Dear colleague,

Four photodiodes binned onto one floating diffusion can be emptied completely up to a certain total charge, and beyond it they share the charge with the diffusion. How do this limit, the charge left behind and the signal respond when you change one thing in the pixel? I derive the three quantities first. Then, for each of seven changes, I argue the sign of the effect and calculate its size.

\paragraph{Premises.}
Let $q>0$ be the elementary charge. Charge is counted in electrons and treated as continuous, and electrons move towards higher potential. A diode has a constant capacitance $C_p$ and, when empty of mobile electrons, the potential $V_p$; with $r\ge 0$ electrons its potential is $V_p-qr/C_p$. The floating diffusion has a constant capacitance $C_f$. It is reset to $V_r>V_p$ and then left floating, so that with $m$ signal electrons its potential is $V=V_r-qm/C_f$.

A closed transfer gate isolates its diode. An open gate lets electrons pass in either direction without a barrier and stays open until the flow has stopped. The gate stores no charge, and switching it neither induces nor displaces any. I take the zero-temperature limit, in which no electron climbs a potential step. I also assume that the diodes do not overflow and that neither light nor leakage adds charge during the transfer. These premises define the range of validity of all that follows.

\paragraph{The limit and the residue.}
Open $M$ gates together, on identical diodes that hold $N$ electrons in total. The flow through a gate stops in one of two ways: the diode is empty and $V\ge V_p$, or the diode still holds electrons and its potential equals $V$. Both cases are covered by $r=(C_p/q)\max(0,V_p-V)$, and conservation of charge gives
\begin{equation}
qN=C_f\,(V_r-V)+\sum_{i=1}^{M}C_p\max(0,\,V_p-V).
\label{eq:balance}
\end{equation}
The right side decreases strictly with $V$, so there is a single final state. Transfer is complete when $V\ge V_p$, that is, when
\begin{equation}
N\le N_{\max}=\frac{C_fH}{q},\qquad H=V_r-V_p .
\label{eq:limit}
\end{equation}
I call $H$ the headroom. The limit applies to the total charge of the binned diodes and contains neither $C_p$ nor $M$.

For $N>N_{\max}$, subtracting $qN_{\max}=C_f(V_r-V_p)$ from Eq.~(\ref{eq:balance}) leaves $q(N-N_{\max})=(C_f+MC_p)(V_p-V)$. The residue $R=MC_p(V_p-V)/q$, the number of electrons retained by the $M$ diodes together, is therefore
\begin{equation}
R=f\,(N-N_{\max}),\qquad f=\frac{MC_p}{C_f+MC_p}.
\label{eq:residue}
\end{equation}
The excess over the limit is divided in proportion to capacitance. A single diode retains $(N-N_{\max})C_p/(C_p+C_f)$, while each of four retains $(N-N_{\max})C_p/(4C_p+C_f)$.

The signal is the fall of the diffusion potential, $S=V_r-V=q(N-R)/C_f$. Up to the limit it equals $qN/C_f$, and beyond it
\begin{equation}
S=H+\frac{q\,(N-N_{\max})}{C_f+MC_p}=\frac{qN+MC_pH}{C_f+MC_p}.
\label{eq:signal}
\end{equation}
The curve of $S$ against $N$ thus has a knee at $S=H$, where its slope drops from $q/C_f$ to $q/(C_f+MC_p)$.

\paragraph{The reference pixel.}
Take a model pixel with the assumed values $C_f$ = 2~fF, $C_p$ = 1~fF, $V_r$ = 2.5~V and $V_p$ = 1.5~V; all numbers below belong to this model. Give each of the $M=4$ diodes $n$ = 5000 electrons, so that $N$ = 20000. The limit is 12483 electrons, and the diodes keep the fraction $f$ = 0.667 of the excess of 7517, which makes $R$ = 5011. The signal is 1201~mV, where complete transfer would give 1602~mV. At the knee the slope drops from 0.0801~mV to 0.0267~mV per electron. Each change below starts from this pixel, and a prime marks a value after the change.

\paragraph{1. What if you raise the reset level?}
The diffusion has farther to fall before it reaches $V_p$, so the limit rises. The excess shrinks by as much as the limit rises, but the diodes held just the fraction $f$ of it, so the residue falls by a smaller amount. More electrons arrive on the same capacitance, and the signal grows.

As long as $N$ stays above the new limit, Eqs.~(\ref{eq:limit}) to (\ref{eq:signal}) are linear in $V_r$ and give
\begin{equation}
\Delta N_{\max}=\frac{C_f\,\Delta V_r}{q},\qquad
\Delta R=-f\,\frac{C_f\,\Delta V_r}{q},\qquad
\Delta S=f\,\Delta V_r .
\label{eq:reset}
\end{equation}
For $\Delta V_r$ = 0.2~V the limit rises by 2497 electrons, the residue falls by 1664, and the signal grows by 133~mV. The residue vanishes when $V_r$ reaches $V_p+qN/C_f$, which is 3.10~V. Since the two potentials enter through $H$ alone, lowering $V_p$ in all four diodes at fixed $C_p$ and $N$ has the same effect as raising $V_r$ by that amount.

\paragraph{2. What if you enlarge the floating diffusion?}
Each electron now lowers the potential less, so more electrons fit into the same headroom: the limit rises and the residue falls. Diodes with fewer electrons sit at a higher potential, and the diffusion ends level with them. The signal voltage therefore falls, although more charge has been transferred.

In the last form of Eq.~(\ref{eq:signal}) the numerator does not contain $C_f$. Together with $R=4C_p(S-H)/q$, this gives, while $N$ stays above the new limit,
\begin{equation}
S'=S\,\frac{C_f+4C_p}{C_f'+4C_p},\qquad
\Delta R=-\frac{4C_p}{C_f'+4C_p}\,\frac{S\,(C_f'-C_f)}{q}.
\label{eq:cf}
\end{equation}
With an assumed $C_f'$ = 3~fF the limit rises to 18725 electrons, the residue falls by 4282, and the signal falls by 172~mV. Complete transfer requires $C_f'\ge qN/H$, which is 3.20~fF. The knee stays at the voltage $H$, because the conversion gain $q/C_f$ and the limit obey $(q/C_f)N_{\max}=H$. At fixed headroom, any factor you gain in the limit you lose in conversion gain.

\paragraph{3. What if the diodes have a larger capacitance?}
Up to the limit the diodes end empty and their capacitance plays no part, so the limit stays where it is. Beyond the limit they claim a larger share of the same excess. At fixed $N$ and $V_p$ the residue rises and the signal falls.

Equations~(\ref{eq:residue}) and (\ref{eq:signal}) give
\begin{equation}
\frac{R'}{R}=\frac{C_p'}{C_p}\,\frac{C_f+4C_p}{C_f+4C_p'},\qquad
\frac{S'-H}{S-H}=\frac{C_f+4C_p}{C_f+4C_p'}.
\label{eq:cp}
\end{equation}
Doubling the capacitance to an assumed $C_p'$ = 2~fF multiplies the residue by 1.20, an increase of 1002 electrons, and lowers the signal by 80~mV. The response is less than proportional: since $f<1$, no increase of $C_p$ can raise the residue above the excess of 7517 electrons.

\paragraph{4. What if you bin fewer diodes?}
Leave all four attached, so that $C_f$ is unchanged, but open fewer gates. The limit on the total stays the same, and the limit per diode, $N_{\max}/M$, rises. At fixed $n$ both the excess and the fraction $f$ decrease, so the residue in the diodes that are read falls for two reasons. The signal falls too, because fewer diodes pull the diffusion less far towards their common starting potential $V_p-qn/C_p$.

Setting $N=Mn$ gives, for $n>N_{\max}/M$,
\begin{equation}
R=\frac{MC_p\,(Mn-N_{\max})}{C_f+MC_p},\qquad
S=\frac{MC_p}{C_f+MC_p}\left(H+\frac{qn}{C_p}\right).
\label{eq:number}
\end{equation}
The limit per diode is 3121 electrons for four diodes, 4161 for three and 6242 for two. With three, the residue drops to 1510 electrons and the signal to 1081~mV. With two, $n$ lies below the limit per diode, the transfer is complete, and the signal is 801~mV. Reading the four diodes as two pairs, with a reset in between, therefore collects all 20000 electrons.

\paragraph{5. What if one diode has a higher empty potential?}
Let one diode have $V_p+\delta$ in place of $V_p$, with $0<\delta<H$. It starts to retain electrons as soon as $V$ falls below $V_p+\delta$, so the limit falls as much as if all four diodes had been shifted. Once all four hold charge, however, the sum in Eq.~(\ref{eq:balance}) depends on their mean empty potential, which has risen by $\delta/4$. The residue then rises, and the signal falls, by a quarter of the effect of a common shift $\delta$.

There are now two knees. The first, $N_1$, lies at $V=V_p+\delta$. The second, $N_2$, lies at $V=V_p$, where the diffusion holds $N_{\max}$ electrons and the shifted diode $C_p\delta/q$. With $N_{\max}$ and $f$ kept at their reference values,
\begin{equation}
N_1=N_{\max}-\frac{C_f\,\delta}{q},\qquad
N_2=N_{\max}+\frac{C_p\,\delta}{q}.
\label{eq:knees}
\end{equation}
Between the knees a single diode shares the charge, and $R'=(N-N_1)C_p/(C_p+C_f)$. Above the second knee,
\begin{equation}
R'=f\left(N-N_{\max}+\frac{C_f\,\delta}{4q}\right),\qquad
\Delta S=-\frac{f\,\delta}{4}.
\label{eq:offset}
\end{equation}
The two expressions for $R'$ agree at $N_2$, where both equal $C_p\delta/q$. For an assumed $\delta$ = 0.1~V the knees lie at 11235 and 13107 electrons, both below our $N$. The limit of complete transfer falls by 1248 electrons, whereas the residue rises by 208 and the signal falls by 17~mV.

\paragraph{6. What if the light is uneven?}
Keep the total and distribute it unequally. With all gates open, electrons can pass from one diode through the diffusion into another, and Eq.~(\ref{eq:balance}) contains the initial charges through their sum alone. The limit, the residue and the signal do not change. What changes is the balance of the individual diode: one that starts with fewer than $R/4$ electrons gains charge during the transfer.

Start the diodes with 7000, 7000, 6000 and 0 electrons. The residue is again 5011 electrons, and each diode ends with $R/4$ = 1253. The dark diode has received all of these from its neighbours. This cross-talk is absent for $N\le N_{\max}$, where every diode ends empty; above the limit the dark diode gains $f/4$ = 0.167 electron for each electron added to the total.

\paragraph{7. What if you pulse the gates one after another?}
Return to equal charges, and open and close each gate in turn, with no reset in between. If $N\le N_{\max}$, every step is complete; otherwise some step takes the diffusion below $V_p$ and leaves charge behind. The limit is thus unchanged.

Above the limit, the diffusion stays higher than the common starting potential of the diodes and falls at every step, so the early diodes are cut off at potentials higher than the final one. Suppose that this final potential were at least as high as with simultaneous gates. The diffusion and the last diode would then hold no more electrons than before, and the first three diodes fewer, which contradicts conservation of charge. The final potential is therefore lower: the signal rises and the residue falls.

For the size, let $n_k$ be the initial charge of the $k$th diode, and let $x_k$ be the number of electrons on the diffusion after step $k$, minus $N_{\max}$. Each step is the case $M=1$ of Eq.~(\ref{eq:residue}), applied to the charge of that diode plus the charge already on the diffusion. Starting from $x_0=-N_{\max}$, we have $x_k=x_{k-1}+n_k$ as long as this sum is not positive, and otherwise
\begin{equation}
x_k=g\,(x_{k-1}+n_k),\qquad g=\frac{C_f}{C_f+C_p},
\label{eq:step}
\end{equation}
with $(C_p/C_f)\,x_k$ electrons left in the diode. After the fourth step,
\begin{equation}
R'=N-N_{\max}-x_4,\qquad S'=H+\frac{q\,x_4}{C_f}.
\label{eq:sequence}
\end{equation}
In the reference pixel $2n<N_{\max}<3n$, so the first two diodes empty completely and $x_4=g^2(3n-N_{\max})+gn$. The third diode retains 839 electrons and the fourth 2226. The residue falls by 1946 electrons, and the signal rises by 156~mV.

With uneven light the order of the pulses now matters. A dark diode connected first does nothing, because $V_r>V_p$. Connected last, it draws electrons back from the diffusion and multiplies the excess there by $g$ = 0.667. For the charges of the sixth change, with the three lit diodes in the order listed, the residue is 2843 electrons with the dark diode first and 4401 with the dark diode last.

\paragraph{The responses side by side.}
The table gives the limit of complete transfer and the residue in electrons, both summed over the diodes that are read, together with the signal.

\begin{center}
\begin{tabular}{lrrr}
\hline
Case & Limit & Residue & Signal (mV) \\
\hline
Reference pixel & 12483 & 5011 & 1201 \\
1. $V_r$ raised by 0.2~V & 14980 & 3347 & 1334 \\
2. $C_f$ raised to 3~fF & 18725 & 729 & 1029 \\
3. $C_p$ raised to 2~fF & 12483 & 6014 & 1120 \\
4. Three diodes binned & 12483 & 1510 & 1081 \\
5. One $V_p$ raised by 0.1~V & 11235 & 5219 & 1184 \\
6. Uneven light, same total & 12483 & 5011 & 1201 \\
7. Gates in turn, equal charges & 12483 & 3065 & 1357 \\
\hline
\end{tabular}
\end{center}

To raise the total charge that you can transfer completely from identical diodes after one reset, you must increase $C_f$ or the headroom $H$. For such diodes, the diode capacitance, the number of open gates and their timing leave that total unchanged and decide how the excess above it is divided.

The knee at 12483 electrons and 1000 mV is common to three of the curves of $S$ against $N$: those for the reference pixel, for the larger $C_p$ and for gates pulsed in turn separate only beyond it. Raising $V_r$ moves the knee up along the same initial line, whereas enlarging $C_f$ lowers the slope and moves the knee to a larger charge at the same voltage. All curves are for four equally charged diodes, with the parameters of the corresponding rows of the table.

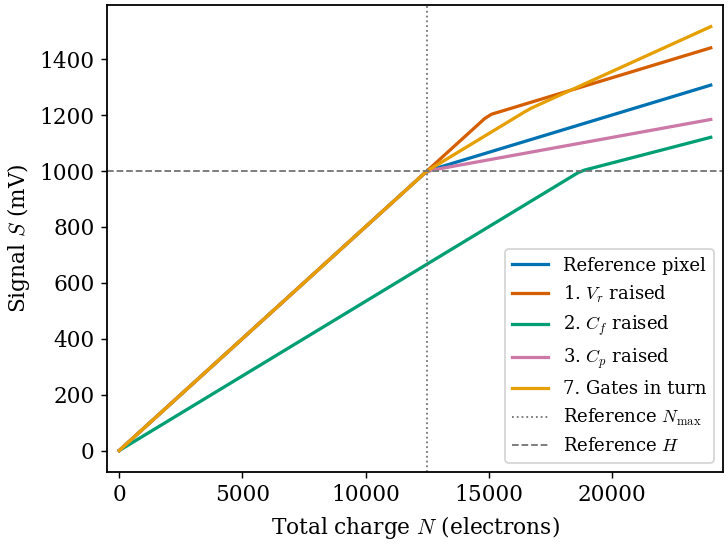

